# Emission from a trap with a capture barrier: what the Arrhenius slope measures

The goal is the thermal emission rate $e_n$ of an electron trap whose capture cross-section is thermally activated, and the energy given by the slope of $\ln(T^2/e_n)$ against $1/T$. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. The conduction band is parabolic and isotropic with mass $m^*$. Its edge is $E_c$, and $\varepsilon\ge 0$ is the electron energy above that edge.
2. The equilibrium state used in the derivation is nondegenerate, so a band state at energy $E_c+\varepsilon$ is occupied with the Boltzmann probability $e^{-(E_c+\varepsilon-E_F)/k_BT}$. Here $E_F$ is the Fermi level.
3. The trap holds zero or one extra electron. The empty trap has $g_0$ electronic states and the occupied trap has $g_1$. Their ratio is $g=g_1/g_0$.
4. The trap level $E_t$ is the energy of the relaxed occupied trap minus that of the relaxed empty trap. The two charge states have equal vibrational partition functions, and $E_c-E_t$ does not depend on temperature.
5. An empty trap captures at the rate $c_n n$, where $n$ is the free-electron density. The cross-section $s$ is defined by $c_n=s\,v_{th}$, with $v_{th}$ the mean thermal speed.
6. The cross-section is $s=s_0e^{-E_b/k_BT}$, with constant $s_0$ and a constant capture barrier $E_b>0$.
7. The coefficients $c_n$ and $e_n$ depend on temperature but not on $n$, $E_F$ or the local electric field.

## Step 1: balance the two processes

Let $N_T$ be the trap density and $f$ the occupied fraction. Captures per volume and time number $c_n n N_T(1-f)$. Emissions number $e_n N_T f$.

**Predict.** In thermal equilibrium, which equation connects these two rates? Does it still hold if the trap also exchanges electrons with the valence band?

Detailed balance requires each process to be balanced by its own reverse. The equation therefore holds whether or not a second exchange path exists:

$$c_n n(1-f)=e_n f .$$

Solving for the emission rate gives

$$e_n=c_n\,n\,\frac{1-f}{f}. \qquad (1)$$

Two equilibrium quantities are now needed: the odds $(1-f)/f$ and the density $n$.

## Step 2: find the trap occupation

In the grand canonical ensemble, a state with one extra electron and energy $E_t$ has weight $e^{-(E_t-E_F)/k_BT}$ relative to an empty state. Counting the electronic states gives total weights $g_0$ for the empty trap and $g_1e^{-(E_t-E_F)/k_BT}$ for the occupied trap. The vibrational factors cancel by premise 4.

**Predict.** Does a larger $g$ raise or lower the odds that the trap is empty?

The ratio of the weights is

$$\frac{1-f}{f}=\frac{1}{g}\,e^{(E_t-E_F)/k_BT}. \qquad (2)$$

A larger $g$ lowers the odds of an empty trap, because more occupied states are available.

## Step 3: find the free-electron density

With both spin directions counted, the parabolic band has the density of states

$$D(\varepsilon)=\frac{4\pi(2m^*)^{3/2}}{h^3}\sqrt{\varepsilon}.$$

Multiplying by the Boltzmann probability and integrating gives

$$n=e^{-(E_c-E_F)/k_BT}\int_0^\infty D(\varepsilon)e^{-\varepsilon/k_BT}\,d\varepsilon .$$

The integral is evaluated with

$$\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon/k_BT}d\varepsilon=\frac{\sqrt\pi}{2}(k_BT)^{3/2}.$$

Hence

$$n=N_c e^{-(E_c-E_F)/k_BT},\qquad N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2}. \qquad (3)$$

## Step 4: remove the Fermi level

**Predict.** Equations (2) and (3) both contain $E_F$. What must happen to it when they enter equation (1), given premise 7?

Their product is

$$n\,\frac{1-f}{f}
=\frac{N_c}{g}\,e^{-(E_c-E_F)/k_BT}\,e^{(E_t-E_F)/k_BT}
=\frac{N_c}{g}\,e^{-(E_c-E_t)/k_BT}.$$

The Fermi level cancels, as a coefficient independent of $E_F$ requires. With $c_n=s\,v_{th}$, equation (1) becomes

$$e_n=\frac{s\,v_{th}N_c}{g}\,e^{-(E_c-E_t)/k_BT}. \qquad (4)$$

By premise 7 this coefficient also applies in a depleted layer, where $n$ is set to zero and capture stops. If exchange with the valence band is absent there, the occupied fraction obeys $df/dt=-e_nf$. It decays as $e^{-e_nt}$, so the decay constant of the transient is $e_n$.

## Step 5: insert the capture barrier

**Predict.** The barrier slows capture. Does it speed up emission, slow it down, or leave it unchanged?

Substituting $s=s_0e^{-E_b/k_BT}$ into equation (4) gives

$$e_n=\frac{s_0v_{th}N_c}{g}\exp\left[-\frac{E_c-E_t+E_b}{k_BT}\right]. \qquad (5)$$

Emission is slowed by the same factor as capture. The ratio follows from equation (4):

$$\frac{e_n}{c_n}=\frac{N_c}{g}e^{-(E_c-E_t)/k_BT}.$$

This ratio does not contain $E_b$. The barrier changes how fast equilibrium is reached, while the equilibrium occupation depends on the level depth $E_c-E_t$.

An energy diagram gives the same sum. Let the barrier top lie $E_b$ above the state "empty trap plus electron at $E_c$". That state lies $E_c-E_t$ above the occupied trap. The climb from the occupied trap to the top is therefore $E_c-E_t+E_b$.

## Step 6: collect the powers of temperature

The mean speed is the average of $\sqrt{2\varepsilon/m^*}$ over the thermal distribution:

$$v_{th}=\frac{\int_0^\infty\sqrt{2\varepsilon/m^*}\,\sqrt\varepsilon\,e^{-\varepsilon/k_BT}d\varepsilon}{\int_0^\infty\sqrt\varepsilon\,e^{-\varepsilon/k_BT}d\varepsilon}.$$

The numerator is $\sqrt{2/m^*}\,(k_BT)^2$, and the denominator is the integral evaluated in Step 3. Therefore

$$v_{th}=\sqrt{\frac{8k_BT}{\pi m^*}}.$$

**Predict.** What power of $T$, and what power of $m^*$, does the product $v_{th}N_c$ carry?

The speed contributes $T^{1/2}(m^*)^{-1/2}$, and the density contributes $T^{3/2}(m^*)^{3/2}$. Including the constants,

$$v_{th}N_c=\Gamma T^2,\qquad \Gamma=\frac{16\pi m^*k_B^2}{h^3}. \qquad (6)$$

The product is quadratic in temperature and linear in mass. The emission rate is now

$$e_n=\frac{\Gamma s_0}{g}\,T^2\exp\left[-\frac{E_c-E_t+E_b}{k_BT}\right]. \qquad (7)$$

## Step 7: read the Arrhenius line

Divide $T^2$ by equation (7) and take the logarithm. The argument is made dimensionless by expressing $T^2/e_n$ in K$^2$ s and $\Gamma s_0/g$ in K$^{-2}$ s$^{-1}$:

$$\ln\frac{T^2}{e_n}=\frac{E_c-E_t+E_b}{k_B}\,\frac1T-\ln\frac{\Gamma s_0}{g}. \qquad (8)$$

This is a straight line in $1/T$. Its slope is

$$\frac{d\ln(T^2/e_n)}{d(1/T)}=\frac{E_c-E_t+E_b}{k_B}.$$

The Arrhenius energy is thus

$$\boxed{E_a=E_c-E_t+E_b}$$

The slope alone fixes the sum of depth and barrier. A second measurement separates them: the slope of $\ln s$ against $1/T$ is $-E_b/k_B$, and subtracting $E_b$ from $E_a$ leaves the depth.

**Predict.** If the factor $T^2$ is left out and $\ln(1/e_n)$ is plotted, is the local slope larger or smaller?

Since $\ln(1/e_n)=\ln(T^2/e_n)+2\ln(1/T)$, differentiation with respect to $1/T$ adds $2T$. The local slope is $(E_a+2k_BT)/k_B$, which is larger.

The intercept contains $s_0$, the cross-section extrapolated to $1/T=0$. At a finite temperature the cross-section is smaller by the factor $e^{-E_b/k_BT}$.

## Numerical illustration: a deep trap in n-type Al$_{0.3}$Ga$_{0.7}$N

Take a model of this alloy with an assumed electron mass $m^*=$ 0.25 $m_e$. The trap has an assumed depth $E_c-E_t=$ 0.60 eV, an assumed barrier $E_b=$ 0.20 eV, an assumed prefactor $s_0=$ 1.0 × 10⁻¹⁵ cm$^2$ and an assumed degeneracy ratio $g=$ 2. The results below belong to this model.

Equation (6) gives $\Gamma=$ 7.50 × 10²⁰ cm$^{-2}$ s$^{-1}$ K$^{-2}$. Equation (7) and the barrier law then give the following values at two chosen temperatures.

| $T$ (K) | $e_n$ (s$^{-1}$) | $\ln(T^2/e_n)$, argument in K$^2$ s | $s$ (cm$^2$) |
|---|---|---|---|
| 360 | 0.307 | 12.953 | 1.59 × 10⁻¹⁸ |
| 400 | 5.00 | 10.374 | 3.02 × 10⁻¹⁸ |

**Predict.** Which energy will the two emission rates return: the depth, the barrier or their sum?

The slope between the two points is

$$\frac{\ln(T_1^2/e_{n,1})-\ln(T_2^2/e_{n,2})}{1/T_1-1/T_2},$$

which equals 9284 K. Multiplication by $k_B$ gives $E_a=$ 0.800 eV, the sum.

The line with the capture barrier is steeper than the line without it, and the two meet at $1/T=0$. Plotted is equation (8) against inverse temperature for $E_b=$ 0.20 eV and for $E_b=0$, with $E_c-E_t=$ 0.60 eV, $s_0=$ 1.0 × 10⁻¹⁵ cm$^2$, $g=$ 2 and $m^*=$ 0.25 $m_e$ held fixed. The points are the two tabulated values, which lie on the steeper line.

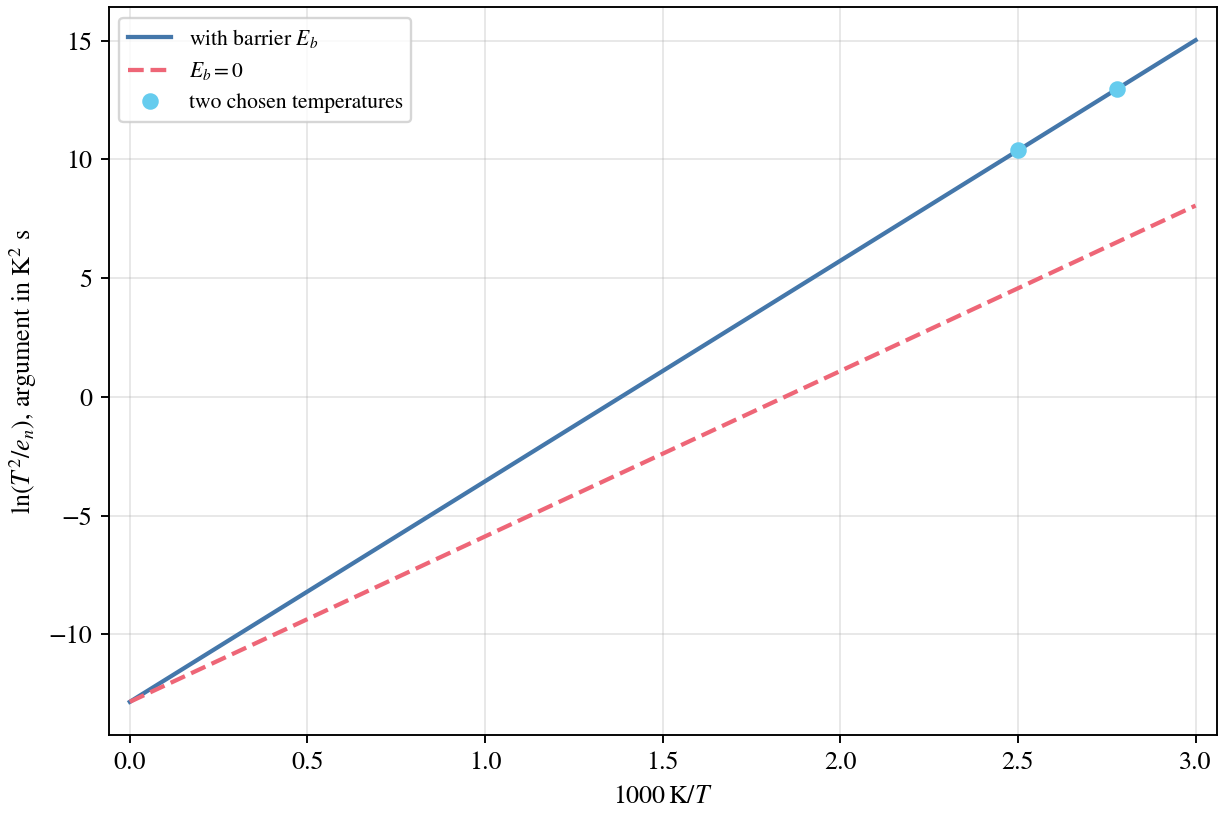

The two cross-sections give the barrier separately:

$$E_b=k_B\frac{\ln(s_2/s_1)}{1/T_1-1/T_2}.$$

Its value is 0.200 eV. Subtraction returns a depth of 0.600 eV.

Mistaking $E_a$ for the depth would distort the equilibrium occupation. At fixed $n$, equations (2) and (3) give

$$\frac{f}{1-f}=\frac{gn}{N_c}e^{(E_c-E_t)/k_BT}.$$

Putting $E_a$ in place of $E_c-E_t$ multiplies these odds by $e^{E_b/k_BT}$, a false factor of 331 at 400 K.

The electron mass acts elsewhere. Compare a GaN model with a lighter assumed mass of 0.20 $m_e$ and the same trap parameters. The heavier alloy mass multiplies $e_n$ by 1.25 at each temperature. It lowers the line in equation (8) by 0.223 and leaves the slope, and hence $E_a$, unchanged.